\section*{Noise in a power map recovered from the heated face}

\textbf{Lecturer.} Take a laterally unbounded die of thickness $d$ and constant isotropic conductivity $k$. A steady flux $q(x,y)$ enters the face $z=0$, no other heat crosses that face, and the back $z=d$ is held at the reference temperature. Write $\hat q(\mathbf s)=\int q\,e^{-i\mathbf s\cdot\mathbf r}\,\mathrm d^2r$ and $s=|\mathbf s|$. By Laplace's equation each mode of the temperature rise varies as $\sinh[s(d-z)]$, so Fourier's law links the flux to the surface rise $T$:
\begin{equation}
\hat q=ks\coth(sd)\,\hat T .
\end{equation}
A camera blurs the field, multiplying $\hat T$ by $e^{-s^2w^2/2}$, and samples it on an unbounded square grid of pitch $p$. Each pixel then acquires independent noise of zero mean and standard deviation $\sigma$. We take $k$, $d$ and $w$ as known and drop aliasing of the signal. To invert, we multiply the image's transform by
\begin{equation}
H(s)=ks\coth(sd)\,e^{s^2w^2/2}\quad (s\le s_c),\qquad H(s)=0\quad (s>s_c).
\end{equation}
The recovered feature size is the half period $\ell=\pi/s_c$.

\textbf{Student.} The rms flux noise $\delta q$ is proportional to $k$ and $\sigma$, and $k\sigma/p$ is a flux. Doesn't that settle it?

\textbf{Lecturer.} It leaves a function of three dimensionless groups:
\begin{equation}
\delta q=\frac{k\sigma}{p}\,f(v,u,b),\qquad v=\frac{s_cp}{\pi},\quad u=s_cd,\quad b=s_cw .
\end{equation}
Each recovered value is a weighted sum of pixels, so its variance is $\sigma^2$ times the sum of the squared weights. Parseval's theorem turns this into an integral over the square zone $|s_x|,|s_y|\le\pi/p$:
\begin{equation}\label{eq:parseval}
\delta q^2=\sigma^2p^2\int_{\rm zone}H^2\,\frac{\mathrm d^2s}{(2\pi)^2}.
\end{equation}
For $v\le1$ the cutoff circle fits in the zone. A thick die without blur has $H=ks$, and its noise $\delta q_0$ follows:
\begin{equation}\label{eq:law}
\delta q_0^2=\frac{k^2\sigma^2p^2}{2\pi}\int_0^{s_c}s^3\,\mathrm ds,
\qquad
\delta q_0=\frac{k\sigma p\,s_c^2}{\sqrt{8\pi}} .
\end{equation}
One power of $s_c$ comes from the gain $ks$, the other from the square root of the number of modes admitted. At fixed $\sigma$ and $p$, halving $\ell$ quadruples the noise, provided the new $\ell$ is at least $p$.

\textbf{Student.} But I can set $\ell=p$ and halve both. Then $\delta q_0=\pi^{3/2}k\sigma/(\sqrt8\,p)$, which merely doubles.

\textbf{Lecturer.} You held $\sigma$ fixed while shrinking the pixel. In thermoreflectance the relative reflectance change is $\kappa T$, with $\kappa$ taken as uniform and known. Compare a heated and an unheated exposure, each with a Poisson count of mean $N\gg1$ per pixel, and let $|\kappa T|\ll1$. Their ratio has variance $2/N$, so with $\Phi=N/p^2$ counts per area,
\begin{equation}
\sigma=\frac{1}{|\kappa|}\sqrt{\frac2N},\qquad
\sigma p=\frac{1}{|\kappa|}\sqrt{\frac2\Phi}.
\end{equation}
At fixed $\Phi$ the pitch drops out of \eqref{eq:law} and the factor four returns. Halving $\ell$ at constant noise takes sixteen times the light.

\textbf{Student.} What if I push the cutoff past $\pi/p$?

\textbf{Lecturer.} For $1<y=sp/\pi\le\sqrt2$, a ring of radius $s$ loses four arcs outside the zone, a fraction $(4/\pi)\arccos(1/y)$ of its length. Near $y=1$ the arccosine is $\sqrt{2(y-1)}$ to leading order. Hence, for $1\le v\le\sqrt2$,
\begin{equation}
\frac{\delta q^2}{\delta q_0^2}
=1-\frac{16}{\pi v^4}\int_1^v y^3\arccos\frac1y\,\mathrm dy
\simeq1-\frac{32\sqrt2}{3\pi}(v-1)^{3/2},
\end{equation}
the last form holding for $v-1\ll1$. From $v=\sqrt2$ onward every mode is admitted. The mean of $s^2$ over the zone is $2\pi^2/(3p^2)$, so the noise saturates at $\pi\sqrt{2/3}\,k\sigma/p$.

\textbf{Student.} Now the thickness. Since $\coth(sd)$ approaches one exponentially, I expect an exponentially small correction.

\textbf{Lecturer.} The disk of admitted modes contains those with $s<1/d$, however large $s_c$ is. For $w=0$ and $v\le1$, equation \eqref{eq:parseval} gives
\begin{equation}
\frac{\delta q^2}{\delta q_0^2}=G(u)=\frac4{u^4}\int_0^u x^3\coth^2x\,\mathrm dx .
\end{equation}
Insert $\coth^2x=1+4\sum_{n\ge1}ne^{-2nx}$. For $u\gg1$, extending the integral of the sum to infinity makes an exponentially small error and yields $\tfrac32\zeta(3)$, with $\zeta$ the Riemann zeta function. The correction is therefore a power:
\begin{equation}
\delta q\simeq\delta q_0\left[1+\frac{3\zeta(3)}{u^4}\right],\qquad u\gg1 .
\end{equation}
For $u\ll1$ use $x^2\coth^2x=1+\tfrac23x^2+\dots$, which gives $G\simeq(2/u^2)(1+u^2/3)$ and
\begin{equation}
\delta q\simeq\frac{k\sigma p\,s_c}{\sqrt{4\pi}\,d}\left(1+\frac{u^2}{6}\right),\qquad u\ll1 .
\end{equation}
A thin die has the constant gain $k/d$, so halving $\ell$ doubles its noise. The two leading asymptotes cross at $u=\sqrt2$, where the noise is $1.32$ times either of them.

\textbf{Student.} Surely blur helps, since it smooths the image.

\textbf{Lecturer.} It acts before the noise is added, and undoing it amplifies that noise. For a thick die and $v\le1$,
\begin{equation}
\frac{\delta q^2}{\delta q_0^2}=B(b)=\frac4{b^4}\int_0^b x^3e^{x^2}\,\mathrm dx
=\frac{2\left[(b^2-1)e^{b^2}+1\right]}{b^4}.
\end{equation}
Expanding the exponential for small $b$, and dropping the final $1$ in the bracket for large $b$, gives
\begin{equation}
B\simeq1+\frac23b^2\quad(b\ll1),\qquad
B\simeq\frac{2e^{b^2}}{b^2}\left(1-\frac1{b^2}\right)\quad(b\gg1).
\end{equation}
We place the crossover at $b=1$, where the variance is doubled. The law \eqref{eq:law} thus holds in the window
\begin{equation}\label{eq:window}
\ell\ge p,\qquad \pi w\ll\ell\ll\frac{\pi d}{\sqrt2}.
\end{equation}

\textbf{Student.} Then inside that window each halving makes a hot spot four times harder to detect.

\textbf{Lecturer.} The recovered peak grows too. Take a Gaussian spot of power $P$, with $q=q_{\rm p}e^{-r^2/2a^2}$ and $q_{\rm p}=P/(2\pi a^2)$. Integrating $\hat q=Pe^{-s^2a^2/2}$ over the disk gives a recovered peak $q_{\rm p}(1-e^{-\eta})$, where $\eta=s_c^2a^2/2$. Its ratio to the noise \eqref{eq:law} is
\begin{equation}
\rho=\Lambda\,\frac{1-e^{-\eta}}{\eta},\qquad
\Lambda=\frac{P}{P_*},\qquad P_*=\sqrt{2\pi}\,k\sigma p .
\end{equation}
For $\eta\ll1$, $\rho\simeq\Lambda(1-\eta/2)$: the peak of an unresolved spot grows as $s_c^2$, like the noise, and $P_*$ is the power at which the two are equal. For $\eta\gg1$, $\rho\simeq\Lambda/\eta$ with relative correction $-e^{-\eta}$, and your factor four applies. The asymptotes cross at $\eta=1$.

\textbf{Student.} A low cutoff loses the peak and a high one buries it. Which do I choose?

\textbf{Lecturer.} Minimise the mean square error $E^2$ at the centre, the squared bias plus the variance. Since $\delta q_0=q_{\rm p}\eta/\Lambda$,
\begin{equation}\label{eq:error}
\frac{E^2}{q_{\rm p}^2}=e^{-2\eta}+\frac{\eta^2}{\Lambda^2}.
\end{equation}
The derivative vanishes where $\eta e^{2\eta}=\Lambda^2$, so $\eta_{\rm opt}=\tfrac12W(2\Lambda^2)$, with $W$ the principal branch of Lambert's function. Iterating that condition, or its logarithm with $L=\ln(2\Lambda^2)$, gives
\begin{equation}
\eta_{\rm opt}\simeq\Lambda^2(1-2\Lambda^2)\quad(\Lambda\ll1),\qquad
\eta_{\rm opt}\simeq\tfrac12(L-\ln L)\quad(\Lambda\gg1).
\end{equation}
Within the window \eqref{eq:window}, the best feature size for a strong spot therefore shrinks as slowly as $L^{-1/2}$.

\textbf{Student.} What does that mean for a thermoreflectance map of a GaAs amplifier?

\textbf{Lecturer.} Represent it by a model die with assumed values $k=50$ W/(m\,K), $d=100$ $\mu$m, $\kappa=0.0002$ K$^{-1}$ and $w=0.2$ $\mu$m, and an assumed spot with $P=1$ mW and $a=0.5$ $\mu$m. The results are this model's. A pitch of $0.25$ $\mu$m and $N=2 \times 10^{8}$ accumulated counts give $\sigma=0.500$ K, $P_*=15.7$ $\mu$W and $\Lambda=63.8$. The true peak flux is $63.7$ kW/cm$^2$.

The feature size $\ell$ runs upward from the pixel limit $\ell=p$ in the figure, which compares the full noise \eqref{eq:parseval} with the thick-die and thin-die asymptotes at these values of $k$, $d$, $w$, $p$ and $\sigma$. Well between the two marked crossovers the noise follows $\delta q_0\propto\ell^{-2}$, and beyond $\pi d/\sqrt2$ it bends over to the thin-die law $\ell^{-1}$. Below $\pi w$, undoing the blur lifts it steeply above $\delta q_0$, and it passes the true peak flux before $\ell$ reaches $p$.

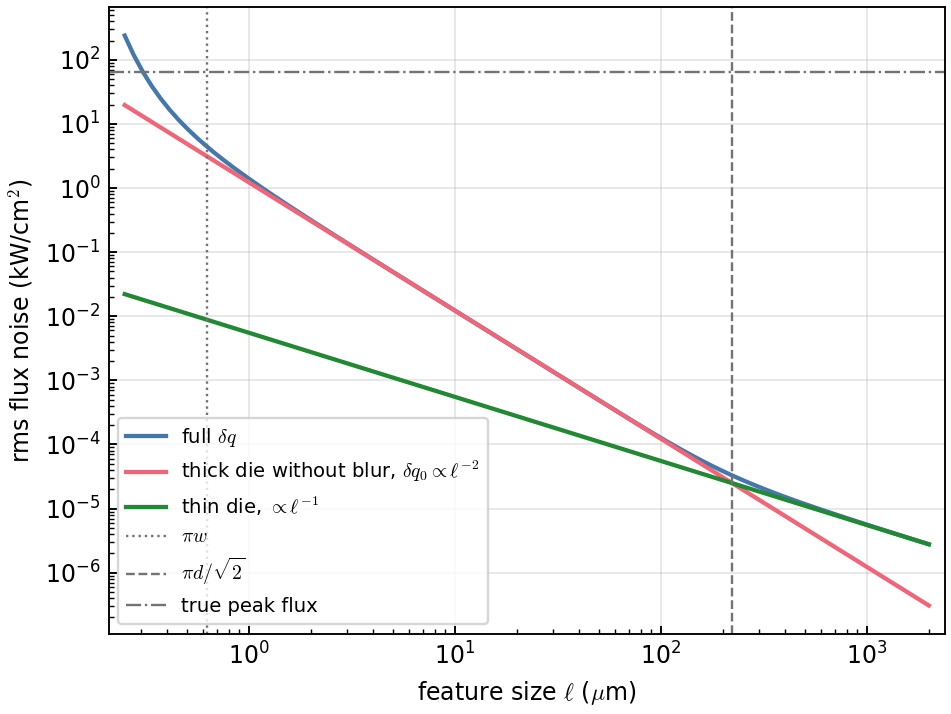

The crossovers lie at $\ell=222$ $\mu$m for thickness, $1.11$ $\mu$m for spot size and $0.628$ $\mu$m for blur. As $\ell$ shrinks, the blur crossover is reached before the pixel limit. For $\ell\le4$ $\mu$m the thickness term $3\zeta(3)/u^4$ is at most $0.095$ parts per million, so we tabulate $\delta q=\delta q_0\sqrt B$ and divide $\rho$ by $\sqrt B$.

\begin{center}
\begin{tabular}{ccccc}
$\ell$ ($\mu$m) & $\delta q_0$ (kW/cm$^2$) & $\delta q$ (kW/cm$^2$) & $1-e^{-\eta}$ & $\rho/\sqrt B$\\
\hline
$4$ & $0.0769$ & $0.0775$ & $0.0742$ & $60.9$\\
$2$ & $0.308$ & $0.318$ & $0.265$ & $53.1$\\
$1$ & $1.23$ & $1.41$ & $0.709$ & $32.1$\\
$0.5$ & $4.92$ & $8.60$ & $0.993$ & $7.35$\\
$0.25$ & $19.7$ & $239$ & $1.00$ & $0.266$
\end{tabular}
\end{center}

\textbf{Student.} So the first halving multiplies the noise by $4.10$, close to four, but the last by $27.8$. At $\ell=p$ the noise exceeds the peak itself.

\textbf{Lecturer.} And the best cutoff lies short of that limit. Without blur, \eqref{eq:error} is least at $\ell=0.592$ $\mu$m. Multiplying its variance term by $B$, with $b^2=2\eta w^2/a^2$, moves the minimum to $\ell=0.631$ $\mu$m, where the peak flux is recovered with an rms error of $8.2$ percent.